# Radiosity network and apparent emissivity of an isothermal cavity

A cavity can serve as a calibration source for the pyrometer of a wafer chamber. Its opening radiates like a surface whose emissivity is higher than that of the wall. The problems below derive this apparent emissivity and apply it to a hollow sphere.

**Premises and conventions.** The wall is opaque, diffuse and gray, with emissivity $\varepsilon$ where $0<\varepsilon<1$, and has one temperature $T$. Its absorptivity is therefore $\varepsilon$ and its reflectivity $1-\varepsilon$. The gas neither emits, absorbs nor scatters. The black emissive power is $E=\sigma T^4$. The irradiation $G$ is the power arriving per area, and the radiosity $J$ is the power leaving per area, emitted plus reflected. Net heat flow $Q$ is positive when it leaves the wall. The opening is flat, and the surroundings beyond it are black at temperature $T_s$, with $E_s=\sigma T_s^4$.

## Problem 1: the surface resistance

A surface of area $A$ has uniform $J$ and $G$. Express its net heat flow through $E$ and $J$.

**Solution.** The two balances are

$$J=\varepsilon E+(1-\varepsilon)G,\qquad Q=A(J-G).$$

The first gives $G=(J-\varepsilon E)/(1-\varepsilon)$. Inserting this in the second,

$$Q=A\,\frac{(1-\varepsilon)J-J+\varepsilon E}{1-\varepsilon}=\frac{E-J}{(1-\varepsilon)/(\varepsilon A)}.$$

This has the form of Ohm's law: $E-J$ plays the part of a voltage, $Q$ that of a current, and $(1-\varepsilon)/(\varepsilon A)$ is the surface resistance.

## Problem 2: the space resistance

Two diffuse surfaces have uniform radiosities $J_1$ and $J_2$. The view factor $F_{12}$ is the fraction of the power leaving surface 1 that reaches surface 2 directly. Find the net exchange, and then the resistance between a cavity wall of area $A_w$ and its flat opening of area $A_a$.

**Solution.** For diffuse surfaces

$$A_1F_{12}=\int_{A_1}\!\int_{A_2}\frac{\cos\theta_1\cos\theta_2}{\pi s^2}\,dA_2\,dA_1,$$

where $s$ is the distance between the two elements, the angles are measured from their normals, and the integral runs over pairs that see each other. Exchanging the labels leaves the integral unchanged, so $A_1F_{12}=A_2F_{21}$. The net flow from 1 to 2 is

$$Q_{12}=A_1F_{12}J_1-A_2F_{21}J_2=\frac{J_1-J_2}{1/(A_1F_{12})}.$$

The opening can be replaced by a black surface at $T_s$: it absorbs what leaves the cavity and sends in diffuse radiation of radiosity $E_s$. Being flat, it does not see itself, so all it sends inward reaches the wall and $F_{aw}=1$. Reciprocity gives $A_wF_{wa}=A_a$, and the space resistance is $1/A_a$.

## Problem 3: the apparent emissivity

Assume that the whole wall has one radiosity $J$. Define the apparent emissivity $\varepsilon_a$ by $Q=\varepsilon_aA_a(E-E_s)$ and find it.

**Solution.** The two resistances are in series between $E$ and $E_s$:

$$Q=\frac{E-E_s}{\dfrac{1-\varepsilon}{\varepsilon A_w}+\dfrac{1}{A_a}}.$$

Dividing by $A_a(E-E_s)$,

$$\boxed{\varepsilon_a=\frac{1}{1+\dfrac{A_a}{A_w}\left(\dfrac1\varepsilon-1\right)}}$$

For $A_a<A_w$ the denominator is smaller than $1/\varepsilon$, so $\varepsilon_a>\varepsilon$. The space resistance also gives $Q=A_a(J-E_s)$, hence

$$J=\varepsilon_aE+(1-\varepsilon_a)E_s.$$

## Problem 4: the sphere has uniform radiosity

A cap holding a fraction $f$ of the full surface is cut from a sphere of radius $R$. Show that the assumption of Problem 3 holds, and find $A_a/A_w$.

**Solution.** A chord of a sphere makes the same angle $\theta$ with the normals at both ends, and its length is $s=2R\cos\theta$. The view factor from a wall point to an element $dA'$ of the sphere is thus

$$dF=\frac{\cos^2\theta}{\pi(2R\cos\theta)^2}\,dA'=\frac{dA'}{4\pi R^2}.$$

It does not depend on position. Every wall point sends a fraction $1-f$ of its radiation to the wall and a fraction $f$ toward the missing cap, which means through the opening. The local balance

$$J=\varepsilon E+(1-\varepsilon)\left[(1-f)J+fE_s\right]$$

is the same at every point, so a uniform $J$ solves it. There is no second solution. If two solutions differed by at most $m$ in magnitude, the balance would require $m\le(1-\varepsilon)(1-f)m$, hence $m=0$.

Let the rim lie at polar angle $\beta$ from the axis of the cap. Then $f=(1-\cos\beta)/2$, and the flat opening has the area

$$A_a=\pi R^2\sin^2\beta=4\pi R^2f(1-f).$$

With $A_w=4\pi R^2(1-f)$ this gives $A_a/A_w=f$. For the sphere the boxed formula therefore follows without further assumption:

$$\varepsilon_a=\frac{1}{1+f(1/\varepsilon-1)}.$$

Since $J$ is uniform and diffuse, this value holds for every line of sight through the opening that ends on the wall.

## Problem 5: other shapes

Divide the wall of a general cavity into zones $i$ of area $A_i$, each small enough to be given one radiosity $J_i$. Let $F_{io}$ be the view factor from zone $i$ to the opening. Does the boxed formula lie above or below the zoned result?

**Solution.** Set $j_i=(J_i-E_s)/(E-E_s)$. Because $\sum_kF_{ik}+F_{io}=1$, the balances become

$$j_i=\varepsilon+(1-\varepsilon)\sum_kF_{ik}\,j_k.$$

Multiply by $A_i$ and write $D$ for the diagonal matrix of the areas, $S_{ik}=A_iF_{ik}$, and $u$ for the vector of ones. With $M=D-(1-\varepsilon)S$ this reads $Mj=\varepsilon Du$. By reciprocity $M$ is symmetric. Its off-diagonal elements are not positive and its row sums $A_i[\varepsilon+(1-\varepsilon)F_{io}]$ are positive, so it is positive definite. The Cauchy–Schwarz inequality then gives

$$\sum_iA_ij_i=\varepsilon\,(Du)^TM^{-1}(Du)\ \ge\ \frac{\varepsilon\,(u^TDu)^2}{u^TMu}=\frac{\varepsilon A_w^2}{\varepsilon A_w+(1-\varepsilon)A_a},$$

where $\sum_iA_iF_{io}=A_a$ was used. Summing the surface flows of Problem 1,

$$\varepsilon_a=\frac{\varepsilon}{(1-\varepsilon)A_a}\sum_iA_i(1-j_i)\ \le\ \frac{1}{1+\dfrac{A_a}{A_w}\left(\dfrac1\varepsilon-1\right)}.$$

Equality requires $Mu$ to be proportional to $Du$, which means the same $F_{io}$ for all zones. The sphere meets this condition. Otherwise the formula is a uniform-radiosity estimate that lies above the zoned result.

A cylinder of radius $R$ and depth $hR$, open at one end, shows the difference. From the centre of its base the opening fills a cone of half-angle $\theta_m$ with $\tan\theta_m=1/h$, so

$$F_o=\int_0^{\theta_m}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_m=\frac{1}{1+h^2}.$$

The average over the wall is $A_a/A_w=1/(1+2h)$. For $h=4$ these are 1/17 and 1/9. They differ, so the radiosity is not uniform.

## Problem 6: an oxidised nickel-alloy sphere

A hollow sphere of oxidised nickel alloy has radius 50 mm and temperature 1200 K. The cut-off cap is a fraction 0.05 of the full sphere. The surroundings are black at 300 K. The wall is modelled as diffuse and gray with an assumed emissivity of 0.8.

(a) Find the apparent emissivity and the net power through the opening.

(b) A pyrometer responds equally to all wavelengths and converts the radiosity it sees to temperature as if the source were black. By how much does it read low? Compare a flat plate of the same emissivity and temperature, and repeat for assumed emissivities of 0.7 and 0.9.

(c) Which opening gives an apparent emissivity of 0.995?

**Solution.** (a) By Problem 4, $A_a/A_w=f$, and

$$\varepsilon_a=\frac{1}{1+f(1/\varepsilon-1)}$$

equals 0.9877. The opening has an area of 14.9 cm², and the net power $Q=\varepsilon_aA_a\sigma(T^4-T_s^4)$ is 173 W.

(b) Setting $\sigma T_r^4$ equal to the radiosity found in Problem 3 gives the reading

$$T_r=\left[\varepsilon_aT^4+(1-\varepsilon_a)T_s^4\right]^{1/4}.$$

The plate receives $G=E_s$, so its reading follows with $\varepsilon$ in place of $\varepsilon_a$.

| Wall emissivity (assumed) | Apparent emissivity | $T-T_r$, sphere (K) | $T-T_r$, plate (K) |
|---|---|---|---|
| 0.7 | 0.9790 | 6.32 | 102 |
| 0.8 | 0.9877 | 3.71 | 64.8 |
| 0.9 | 0.9945 | 1.65 | 31.1 |

Across the table the reading changes by 4.66 K for the sphere and by 70.8 K for the plate. In this model the cavity reduces both the error and its dependence on the wall's emissivity.

The comparison of sphere and plate in part (b) is extended here to a continuous range of wall emissivities, with the opening fraction held at 0.05, the wall at 1200 K and the surroundings at 300 K. The error of the plate rises steeply as $\varepsilon$ falls, while that of the cavity stays much smaller and changes far less. Both vanish for a black wall, $\varepsilon=1$.

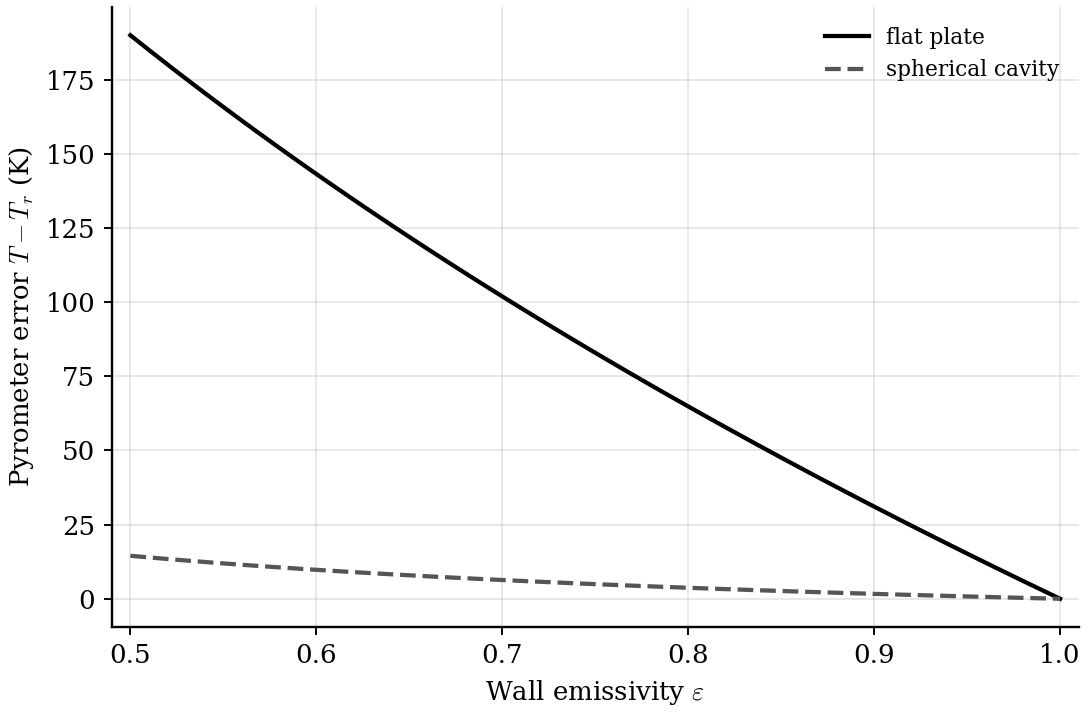

(c) Solving the formula for the opening fraction,

$$f=\frac{1/\varepsilon_a-1}{1/\varepsilon-1}.$$

For the assumed wall emissivity of 0.8 this is 0.0201. The radius of the flat opening, $2R\sqrt{f(1-f)}$, must shrink from 21.8 mm to 14.0 mm.